# Tin quadrupole splittings from six charges and four nuclear levels

## Model and conventions

I put a tin nucleus at the origin and six point charges on the half-axes $\pm x,\pm y,\pm z$. Each charge stands for an organic group R or a donor X. My reference case is RSnX₅ with R phenyl and X oxygen, written PhSnO₅, and I compare it with *trans*- and *cis*-R₂SnX₄. I use four premises:

1. The ligand contributions to the field gradient add.
2. Each contribution is axially symmetric about its bond, that of phenyl included.
3. Each ligand type has one strength, the same at every site and in all three complexes.
4. The bond directions are those of a regular octahedron.

The model nucleus has an assumed ground-state spin of $1/2$ and excited-state spin of $3/2$, with excited-state quadrupole moment $Q$. There is no magnetic field, and $e>0$ is the elementary charge.

I define the gradient tensor as $V_{ij}=\partial_i\partial_j\phi$ at the origin, where $\phi$ is the potential of the ligands. Differentiating the Coulomb potentials of effective charges $q_a$ at distances $r_a$ along unit vectors $\mathbf n_a$ gives

$$V=\sum_a p_a\,T(\mathbf n_a),\qquad T(\mathbf n)=3\,\mathbf n\mathbf n^{\mathsf T}-\mathbb 1,\qquad p_a=\frac{q_a}{4\pi\varepsilon_0 r_a^3}.\tag{1}$$

Charge and distance enter through the strength $p_a$, so the Sn–C and Sn–O distances need not be equal. The tensor is symmetric and traceless. I label its eigenvalues so that $|V_{ZZ}|\ge|V_{YY}|\ge|V_{XX}|$, call $V_{ZZ}$ the principal gradient, and define the asymmetry $\eta=(V_{XX}-V_{YY})/V_{ZZ}$.

## The six sites

Since $T(-\mathbf n)=T(\mathbf n)$, three matrices cover all six sites:

$$T_x=\mathrm{diag}(2,-1,-1),\quad T_y=\mathrm{diag}(-1,2,-1),\quad T_z=\mathrm{diag}(-1,-1,2).$$

They sum to zero, so six equal donors give no gradient. I write each R as an X plus an excess strength $\delta=p_R-p_X$, taken to be nonzero. The six X parts cancel, and the excesses remain.

I place the single R on $+z$, the *trans* pair on $\pm z$, and the *cis* pair on $+x$ and $+y$:

$$V_{\rm mono}=\delta\,T_z,\qquad V_{trans}=2\delta\,T_z,\qquad V_{cis}=\delta\,(T_x+T_y)=-\delta\,T_z.\tag{2}$$

All three are multiples of $T_z$, so each has $\eta=0$ and its principal axis along $z$. The principal gradients are $2\delta$, $4\delta$ and $-2\delta$:

$$V_{ZZ}^{\rm mono}:V_{ZZ}^{trans}:V_{ZZ}^{cis}=1:2:-1.\tag{3}$$

In the first two complexes the principal axis lies along an Sn–C bond. In the *cis* complex it is normal to the C–Sn–C plane, and each of the two excesses contributes $-\delta$ along that normal, which accounts for the minus sign.

## The four nuclear levels

With the spin $\mathbf I$ in units of $\hbar$ and coordinate axes that diagonalise $V$, the quadrupole Hamiltonian is

$$H=\frac{eQ}{2I(2I-1)}\sum_i V_{ii}I_i^2 .$$

For $I=3/2$ the vanishing trace lets me rewrite it as

$$H=\frac{eQ}{12}\left[V_{zz}\left(3I_z^2-\tfrac{15}{4}\right)+(V_{xx}-V_{yy})\left(I_x^2-I_y^2\right)\right].$$

The second term changes the magnetic quantum number $m$ by two. The matrix therefore separates into two identical blocks, on the pairs $m=(3/2,-1/2)$ and $m=(-3/2,1/2)$:

$$H_{\rm block}=\frac{eQ}{12}\begin{pmatrix}3V_{zz}&\sqrt3\,(V_{xx}-V_{yy})\\ \sqrt3\,(V_{xx}-V_{yy})&-3V_{zz}\end{pmatrix}.$$

Its eigenvalues are $\pm\Delta/2$, with

$$\Delta=\frac{e|Q|}{2}\sqrt{V_{zz}^2+\tfrac13(V_{xx}-V_{yy})^2}=e|Q|\sqrt{\frac{\operatorname{tr}V^2}{6}}.\tag{4}$$

The spin-$1/2$ ground state has no quadrupole splitting, so the Mössbauer transition is a doublet of separation $\Delta$. For a transition energy $E_\gamma$, the first-order Doppler relation converts this to a velocity $v=c\Delta/E_\gamma$.

For $\eta=0$, with $z$ chosen along the principal axis, the blocks are diagonal, and I can define a signed splitting

$$\Delta_s=E_{\pm3/2}-E_{\pm1/2}=\tfrac12\,eQV_{ZZ}.$$

Equation (2) gives $\Delta_s=eQ\delta$, $2eQ\delta$ and $-eQ\delta$. The line separations $\Delta=|\Delta_s|$ thus stand as $1:2:1$, and **the *trans* splitting is twice the *cis* splitting**, whatever the nonzero values of $Q$ and $\delta$.

## Numbers for the phenyltin model

I assume the following round parameters, so the results belong to the model:

- quadrupole moment $Q$ = -1 × 10⁻²⁹ m²;
- transition energy $E_\gamma$ = 24 keV;
- phenyl strength $p_R$ = −200 V/Å²;
- oxygen strength $p_X$ = −50 V/Å².

The excess strength is then $\delta$ = −150 V/Å².

| Centre | $V_{ZZ}$ (V/Å²) | $\Delta_s$ (eV) | $v$ (mm/s) |
|---|---|---|---|
| PhSnO₅ | −300 | 1.50 × 10⁻⁷ | 1.87 |
| *trans*-Ph₂SnO₄ | −600 | 3.00 × 10⁻⁷ | 3.75 |
| *cis*-Ph₂SnO₄ | 300 | −1.50 × 10⁻⁷ | 1.87 |

With $Q$ and $\delta$ both negative, the $m=\pm3/2$ pair lies above the $m=\pm1/2$ pair in the first two rows and below it in the third.

I model an exposure step as the replacement of one R by X at fixed bond directions. It collapses the PhSnO₅ doublet to a single line and halves the splitting of the *trans* complex. For the *cis* complex it reverses $\Delta_s$ and leaves $\Delta$ unchanged, so the line separation does not register the loss of the first organic group.

## Comparison with the general additive statement

A symmetric tensor that is invariant under rotations about $\mathbf n$ is a combination of $\mathbf n\mathbf n^{\mathsf T}$ and $\mathbb 1$. If it is also traceless, it is a multiple of $T(\mathbf n)$. Premises 1 and 2 therefore give the sum in (1) for any number of ligands, with the $p_a$ as free parameters, whether or not the sources are point charges.

For two bonds at an angle $\gamma_{ab}$, multiplying out gives

$$\operatorname{tr}\left[T(\mathbf n_a)T(\mathbf n_b)\right]=9\cos^2\gamma_{ab}-3=6P_2(\cos\gamma_{ab}),$$

where $P_2(u)=(3u^2-1)/2$. The last form of (4) is invariant under rotation, so for any geometry

$$\Delta^2=(eQ)^2\sum_{a,b}p_a\,p_b\,P_2(\cos\gamma_{ab}).\tag{5}$$

The sum runs over ordered pairs and includes $a=b$.

I call a set of bond directions balanced if $\sum_aT(\mathbf n_a)=0$. In such a frame the X background cancels under premise 3, and (5) reduces to a sum over the R sites with $p_a$ replaced by $\delta$. One R gives $\Delta_1=e|Q\delta|$.

For two R groups at an angle $\gamma$, I take axes along their bisector, across it in their plane, and normal to that plane. Then

$$T(\mathbf n_1)+T(\mathbf n_2)=\mathrm{diag}(1+3\cos\gamma,\;1-3\cos\gamma,\;-2),\tag{6}$$

and their splitting $\Delta_2$ obeys

$$\frac{\Delta_2}{\Delta_1}=\sqrt{1+3\cos^2\gamma}.\tag{7}$$

At $\gamma=\pi$ the gradient has eigenvalues $(-2,4,-2)\delta$, and at $\gamma=\pi/2$ it has $(1,1,-2)\delta$, in agreement with (2). The ratio (7) lies between 1 and 2, so the octahedral *cis* and *trans* forms realise its two extremes. A regular tetrahedron is also balanced; with $\cos\gamma=-1/3$ it gives the intermediate value $2/\sqrt3$.

## Relaxing premises 3 and 4

**Unequal oxygens.** I give one oxygen of PhSnO₅ the strength $p_X+\epsilon$. Opposite the phenyl it produces $V=(\delta+\epsilon)T_z$, and on the $x$ axis it produces $V=\delta T_z+\epsilon T_x$. Equation (4) gives

$$\Delta_{\rm opposite}=e|Q|\,|\delta+\epsilon|,\qquad \Delta_{\rm adjacent}=e|Q|\sqrt{\delta^2-\delta\epsilon+\epsilon^2}.$$

For an assumed $\epsilon$ = −50 V/Å², the separations are 2.50 and 1.65 mm/s. They lie on either side of the 1.87 mm/s found for five equal donors, so the splitting depends on where the odd oxygen sits.

**An opened *cis* angle.** I move the two R groups symmetrically in the $xy$ plane to an angle $\gamma$ and hold the four X fixed. The X sites contribute $p_X(T_x+T_y+2T_z)=p_XT_z$, which is unchanged by rotation about $z$. Adding $p_R$ times (6) gives the eigenvalues $\delta\pm3p_R\cos\gamma$ and $-2\delta$. Relative to the undistorted *trans* complex,

$$\frac{\Delta_{trans}}{\Delta_{cis}(\gamma)}=\frac{2}{\sqrt{1+3\,(p_R/\delta)^2\cos^2\gamma}}.$$

At an assumed angle of 105°, the *cis* separation is 2.18 mm/s and the ratio is 1.72. The ratio now depends on $p_R/\delta$, and it returns to the parameter-free value 2 at the octahedral angle $\gamma=\pi/2$.

Moving the two R groups with the four X fixed gives the ratio plotted against $\gamma$, for the phenyltin value $p_R/\delta=4/3$ and for $p_R/\delta=1$ and 2, which I obtain by changing $p_X$ at $p_R$ = −200 V/Å². All three curves reach their maximum of 2 at the octahedral angle, so a small distortion in either direction lowers the ratio only in second order. The fall is steeper for larger $p_R/\delta$: at 105° the ratio is 1.83 for $p_R/\delta=1$ and 1.49 for $p_R/\delta=2$.

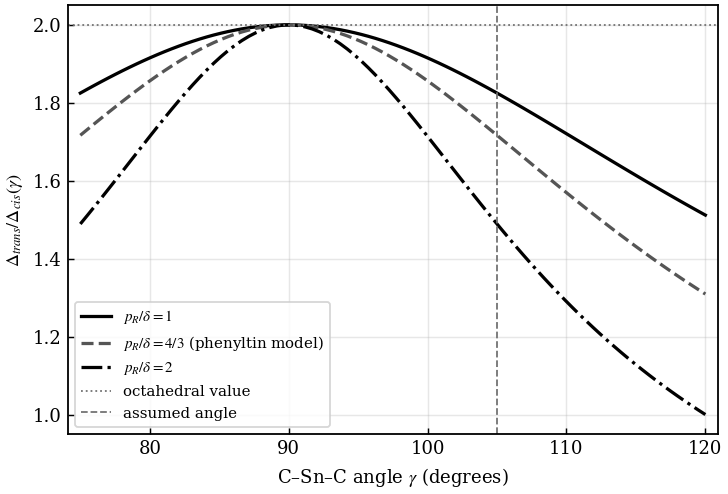

